## Does V/3 biasing save power as well as reduce write disturb?

I want to write one cell of a 32 × 32 crosspoint array of PbZr$_{0.2}$Ti$_{0.8}$O$_3$ capacitors at $V$ = 1.8 V. Can some choice of line voltages keep every other cell below $V/3$? And since the $V/3$ scheme puts a smaller voltage on the half-selected cells, does it dissipate less than the $V/2$ scheme?

---

## Answer

No biasing keeps every unselected cell below $V/3$ in magnitude. For ohmic cells at your array size, the $V/3$ scheme also dissipates more than the $V/2$ scheme.

Take an $N\times N$ array with $N\ge2$ and resistance-free lines. Word line $i$ has potential $w_i$, bit line $j$ has potential $b_j$, and the cell at their crossing carries $v_{ij}=w_i-b_j$. Cell $(1,1)$ is selected, with $w_1=V>0$ and $b_1=0$. The $2(N-1)$ unselected cells that share a line with it are called half-selected. The two schemes are:

- **$V/2$ scheme:** all other lines are held at $V/2$.
- **$V/3$ scheme:** the other word lines are held at $V/3$, the other bit lines at $\tfrac{2}{3}V$.

For the power, take steady voltages and give every cell the same ohmic leakage conductance $G$, independent of polarity and stored state. Let $P$ be the sum of $Gv_{ij}^2$ over the unselected cells.

### A wrong attempt

**This attempt contains a counting error, and its conclusion is false.**

*Step 1.* In the $V/2$ scheme the half-selected cells carry $V/2$ and the remaining unselected cells carry zero, so

$$P_{1/2}=2(N-1)\,G\left(\frac V2\right)^2=\frac{N-1}{2}\,GV^2. \tag{1}$$

*Step 2.* In the $V/3$ scheme a half-selected cell carries $V-\tfrac{2}{3}V=V/3$ on the selected word line and $V/3-0=V/3$ on the selected bit line.

*Step 3.* Summing over the same $2(N-1)$ cells gives

$$P_{\rm wrong}=\frac{2(N-1)}{9}\,GV^2. \qquad\text{(wrong)}$$

*Step 4.* Then $P_{\rm wrong}/P_{1/2}=4/9$, and the $V/3$ scheme would save power at every array size. **(Wrong.)**

### The symptom

$P_{\rm wrong}$ is less than any biasing can dissipate. For any $i,j\ge2$, the potentials of the unselected lines cancel in the combination

$$v_{1j}+v_{i1}-v_{ij}=w_1-b_1=V. \tag{2}$$

Put $m=N-1$ and average Eq. (2) over all $m^2$ pairs $(i,j)$:

$$V=\frac1m\sum_{j\ge2}v_{1j}+\frac1m\sum_{i\ge2}v_{i1}-\frac1{m^2}\sum_{i,j\ge2}v_{ij}.$$

Each unselected cell appears once, and the squared coefficients add up to $2/m+1/m^2=(2m+1)/m^2$. The Cauchy–Schwarz inequality therefore gives $V^2\le[(2m+1)/m^2]\,P/G$, or

$$P\ge P_{\rm floor}=\frac{(N-1)^2}{2N-1}\,GV^2. \tag{3}$$

The attempt violates this floor for every $N\ge2$, because

$$\frac{P_{\rm wrong}}{P_{\rm floor}}=\frac{4}{9}+\frac{2}{9(N-1)}\le\frac{2}{3}.$$

### The faulty line

Step 3 borrows its cell count from the $V/2$ scheme, where the $(N-1)^2$ cells that touch neither selected line sit between equal potentials. In the $V/3$ scheme those cells carry

$$v_{ij}=\frac V3-\frac{2}{3}V=-\frac V3,$$

so each dissipates as much as a half-selected cell. Leaving them out amounts to setting $v_{ij}=0$, which would turn the left side of Eq. (2) into $\tfrac{2}{3}V$ instead of $V$.

### The mended derivation

**Disturb bound.** Let $v_{\max}$ be the largest voltage magnitude on an unselected cell. The triangle inequality applied to Eq. (2) gives

$$V\le|v_{1j}|+|v_{i1}|+|v_{ij}|\le3v_{\max},\qquad\text{so}\qquad v_{\max}\ge\frac V3. \tag{4}$$

This argument uses no current–voltage law, so it covers nonlinear cells and floating lines too.

Equality requires $v_{1j}=v_{i1}=-v_{ij}=V/3$ for all $i,j\ge2$. That fixes $w_i=V/3$ and $b_j=\tfrac{2}{3}V$, which is the $V/3$ scheme. Attaining the bound thus forces a voltage of magnitude $V/3$ onto all $N^2-1$ unselected cells.

**Power.** Counting all of them,

$$P_{1/3}=\left[2(N-1)+(N-1)^2\right]G\left(\frac V3\right)^2=\frac{N^2-1}{9}\,GV^2. \tag{5}$$

Dividing by Eq. (1),

$$\boxed{\frac{P_{1/3}}{P_{1/2}}=\frac{2(N+1)}{9}}$$

The ratio exceeds one for $N>7/2$. It is $8/9$ at $N=3$ and $10/9$ at $N=4$, so the $V/3$ scheme dissipates more from $N=4$ onward.

How does the power cost of the $V/3$ scheme grow with the array? The plot shows the dissipation in the unselected cells divided by $P_{1/2}$, a ratio independent of $G$ and $V$: the $V/3$ curve crosses the $V/2$ level at $N=7/2$ and reaches 7.33 at your $N$ = 32. The floor of Eq. (3) approaches the $V/2$ level from below, so no biasing saves much over that scheme in a large array, while the wrong count stays at $4/9$, under the floor at every size.

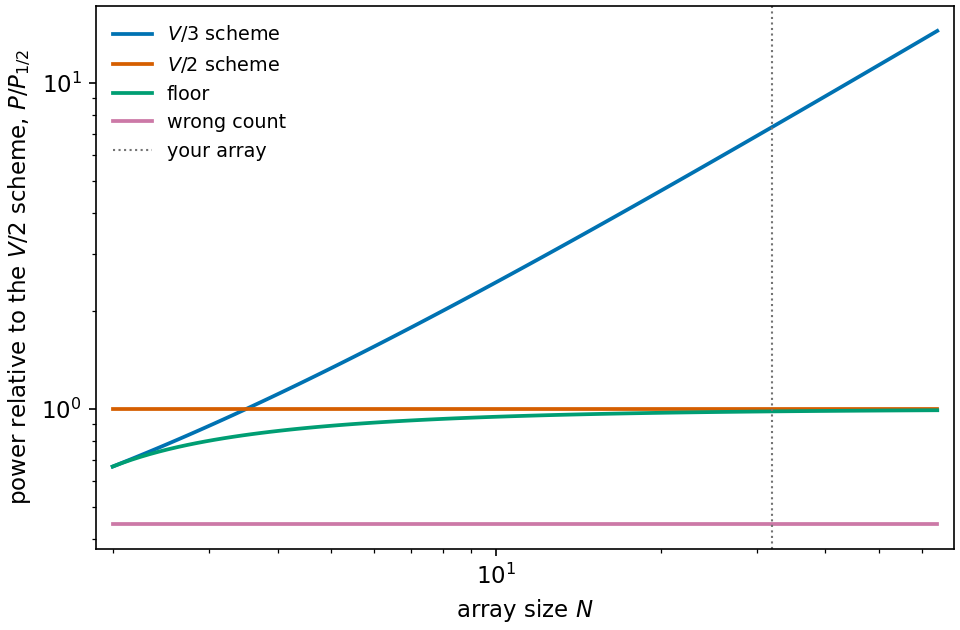

### The size of the error in your array

Take $N$ = 32, $V$ = 1.8 V and an assumed leakage conductance $G$ = 1 nS per cell. The powers below belong to this ohmic model of the capacitors, and their ratios do not depend on $G$.

| Calculation | Cells counted | Voltage magnitude (V) | $P$ (nW) |
|---|---|---|---|
| $V/2$ scheme, Eq. (1) | 62 | 0.90 | 50.2 |
| $V/3$ scheme, **wrong** count | 62 | 0.60 | 22.3 |
| $V/3$ scheme, Eq. (5) | 1023 | 0.60 | 368 |

The wrong entry lies below the floor of 49.4 nW set by Eq. (3). It omits 961 cells, which account for 93.9% of the dissipation in unselected cells, and it is too small by the factor

$P_{1/3}/P_{\rm wrong}=(N+1)/2$ = 16.5.

In this model, lowering the largest disturb voltage from 0.90 V to its minimum of 0.60 V multiplies the dissipation in unselected cells by 7.33, where the wrong attempt predicts $4/9$.